Wind force and voltage drop at one impurity in a monatomic Au chain

Lecturer: Here is the problem. A model of a monatomic Au chain joins two reservoirs and contains one impurity. The bias is V = 0.1 V and the temperature is zero. The chain carries one spin-degenerate parabolic channel. Four model parameters are assumed: site spacing a = 0.25 nm, one channel electron per site, an electron mass m equal to the free-electron mass, and an impurity transmission T = 0.8, the same at all energies in the bias window. Find the current I, the wind force F on the impurity, and the voltage drop δV at the impurity.

Student: I need signs before I can argue.

Lecturer: Let e be the positive elementary charge, and let electrons flow to the right. The left and right reservoirs have electrochemical potentials μL and μR, with μL − μR = eV. I denotes the magnitude of the current. F is the momentum per unit time that the channel electrons hand to the impurity, positive to the right. The force of the electric field on the impurity's own core charge is not part of F. The reflection is R = 1 − T.

Student: Then a reflected electron turns from ħk to −ħk and gives up 2ħk. But to the left of the impurity the incident and reflected waves interfere. Why should the standing wave leave 2ħk intact?

Lecturer: Follow the momentum flux. For a stationary state of energy E in a potential U(x), define

Π = (ħ²/m)|ψ′|²/2 + (E − U)|ψ|².

Differentiate it and insert ψ″ = 2(m/ħ²)(U − E)ψ. The terms with (|ψ|²)′ cancel, which leaves

dΠ/dx = −U′|ψ|².

The right side is the force density on the electron. Integrated across the impurity, it gives the force on the electron as Π(right) − Π(left). The impurity receives the opposite, Π(left) − Π(right).

Student: And the interference?

Lecturer: Take U = 0 on both sides of the impurity, so that E = (ħ²k²/m)/2 there. On the left, ψ = exp(ikx) + r exp(−ikx) with |r|² = R. The interference term in |ψ′|² is the negative of the one in k²|ψ|², so they cancel in the sum:

Π(left) = (ħ²k²/m)(1 + R).

On the right there is the transmitted wave, with Π(right) = (ħ²k²/m)T. The difference is

Π(left) − Π(right) = (ħ²k²/m)(1 + R − T) = 2R ħ²k²/m.

The incident flux of this wave is ħk/m. Dividing by it gives 2ħkR per incident electron.

Student: Electrons arrive from the right as well, and they push the other way.

Lecturer: They do, and with the same R, because the scattering matrix is unitary and k is equal on the two sides. At each energy below μR, both directions are filled and the two pushes cancel. What remains is the window from μR to μL, filled from the left alone.

Student: How many electrons per second is that?

Lecturer: For one spin, the states in dk carry a flux (dk/2π)(ħk/m). Since dE = ħ²k dk/m, that flux equals dE/h. Two spins give 2dE/h. To first order in V, replace k by the Fermi wavenumber kF:

F = 2(eV/h)(2ħkF R) = 2kF R eV/π.

The transmitted electrons carry the current:

I = 2e(eV/h)T = (2e²/h)TV.

Student: I have also seen a force proportional to R/T. As T goes to zero, that factor diverges while yours stays finite. Which one is right?

Lecturer: Both, with different quantities held fixed. Solve the current formula for the bias, eV = hI/(2eT), and insert it:

F = 2ħkF (R/T) I/e.

At fixed V, the force tends to 2kF eV/π as T goes to zero, because the current vanishes in proportion to T. At fixed I, the bias has to grow as 1/T, and the force grows with it.

The plot below shows F against T for the chain with a = 0.25 nm and one electron per site, once at fixed V = 0.1 V and once at the fixed current that this bias drives at T = 0.8. The curves meet at that transmission. Towards smaller T, the force at fixed V rises along a straight line, while the force at fixed I climbs ever more steeply.

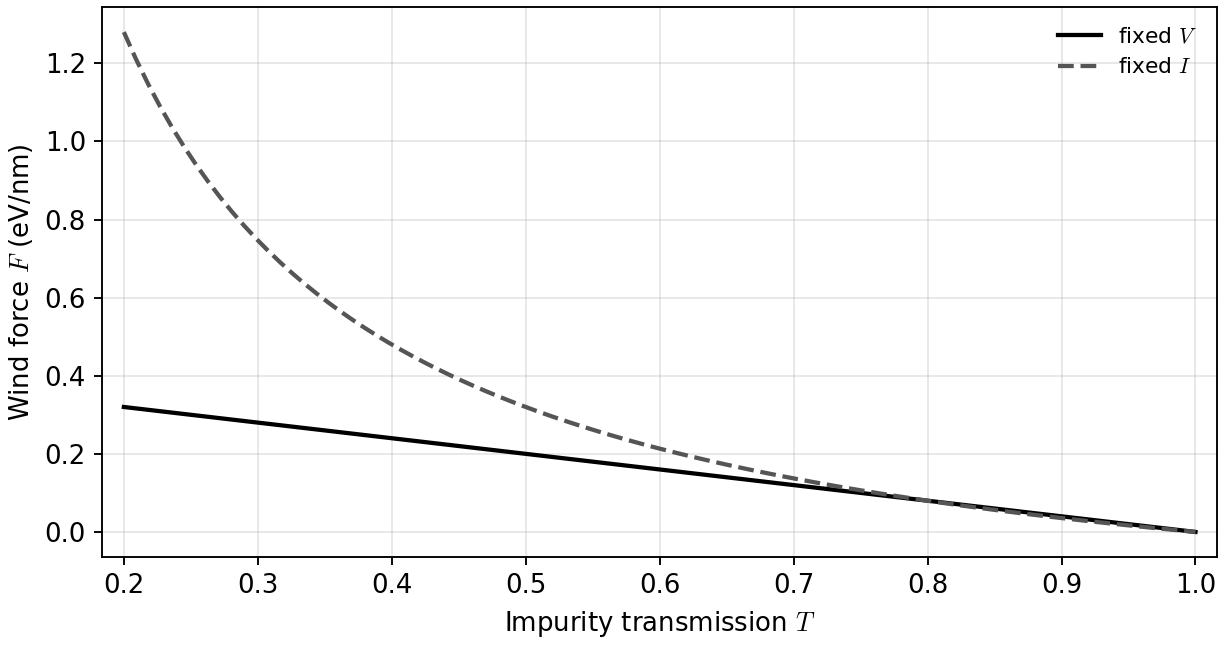

Student: Fine. Now the voltage. The chain has no other scatterer, so I would put the whole 0.1 V across the impurity.

Lecturer: Let charge neutrality decide. Away from the impurity, average the density over the standing-wave oscillations. Let D be the density of states per unit length at the Fermi energy, counting both spins and both directions. The window states come from one direction, so with unit incident amplitude they have weight D/2. They add these densities to a chain filled up to μR:

left: (D/2)(1 + R)eV
right: (D/2)T eV

Student: That puts extra electrons on both sides.

Lecturer: The electrostatic potential removes them. Raising the band bottom by an energy u changes the density by −Du. Neutrality then requires

uL = (1 + R)eV/2 and uR = T eV/2.

The electron's potential energy therefore falls across the impurity by

uL − uR = (1 + R − T)eV/2 = R eV.

So δV = RV. With the current formula, this is also δV = (h/2e²)(R/T)I.

Student: Where is the rest of the bias?

Lecturer: At the contacts. The local level in the left part of the chain is μR + uL, which lies T eV/2 below μL. The local level in the right part is μR + uR, which lies T eV/2 above μR. The two contact drops add up to TV, and RV + TV = V.

Student: Then I have caught you. You computed F with equal band bottoms on the two sides, and now there is a step. The field of the step pushes on the electrons too. Should I add that push to F?

Lecturer: No. It is the same momentum, counted at its source. First we need the electron density per unit length. Two spins and wavenumbers from −kF to kF give

n = 2(2kF)/(2π) = 2kF/π.

For a filled band, the total momentum flux is

P = ∫ (dk/π)(ħ²k²/m) from −kF to kF = 2ħ²kF³/(3πm).

Its derivative with respect to the Fermi energy is 2kF/π, which is n. Raising the band bottom by u thus lowers the momentum flux by nu to first order.

Student: So the left side loses n uL and the right side loses n uR.

Lecturer: Yes. The difference in momentum flux between left and right was F with equal band bottoms. With the step it becomes

F − n(uL − uR) = 2kF R eV/π − (2kF/π)R eV = 0.

The total force on the electrons between two planes on either side of the impurity and its step is therefore zero. Let the step be smooth on the scale of the density oscillations and lie where the mean density is n. Its field then pushes the electrons to the right with force n e δV. In the steady state they must pass that on to the impurity:

F = n e δV.

This equals the force found before, so nothing is to be added.

Student: Good. Numbers, then. Where does kF come from?

Lecturer: From the filling. One electron per site means n = 1/a, and n = 2kF/π gives

kF = π/(2a) = (π/2)/(0.25 nm) = 6.28 nm⁻¹.

The reflection is R = 1 − 0.8 = 0.200. The current is

I = (2e²/h)TV = (7.75 × 10⁻⁵ A/V) × 0.8 × (0.1 V) = 6.20 × 10⁻⁶ A.

Student: The force is mine:

F = 2kF R eV/π = (2/π) × (6.28 nm⁻¹) × 0.200 × (0.100 eV) = 0.0800 eV/nm.

In SI units that is 1.28 × 10⁻¹¹ N.

Lecturer: And the drop at the impurity is

δV = RV = 0.200 × (0.1 V) = 0.0200 V.

The contacts take the remaining 0.0800 V, half at each end.

Student: Let me test the force by the other route. The density is n = 1/a = 4 nm⁻¹, so

n e δV = (4 nm⁻¹) × (0.0200 eV) = 0.0800 eV/nm.

It agrees. But you replaced k by kF across the whole window. Does 0.1 V allow that?

Lecturer: Check it within the same model. The Fermi energy, measured from the band bottom, is

EF = (ħ²kF²/m)/2 = 1.50 eV.

The window has a width of 0.100 eV. Centre it on EF, keep R constant and the band bottoms equal, and integrate the force over energy:

F = (2R/π) ∫ k(E) dE from EF − eV/2 to EF + eV/2, with k(E) = kF √(E/EF).

The integral is smaller than the first-order result by a fraction of 4.6 × 10⁻⁵.

Student: One last objection. A force in eV/nm tells me little about an atom that moves from site to site.

Lecturer: Then multiply by the spacing. If F stays constant while the impurity moves by one site along the electron flow, the work done on it is

Fa = n e δV a = e δV = R eV,

because na = 1. Here that is 0.0200 eV. At this filling, the work per site equals the elementary charge times the local voltage drop.

Student: So the answers for the model chain are I = 6.20 × 10⁻⁶ A, F = 0.0800 eV/nm along the electron flow, and δV = 0.0200 V.

Lecturer: Yes. They follow from a spin-degenerate parabolic channel at zero temperature, to first order in the bias, with a constant R in the window and a neutral chain away from the impurity.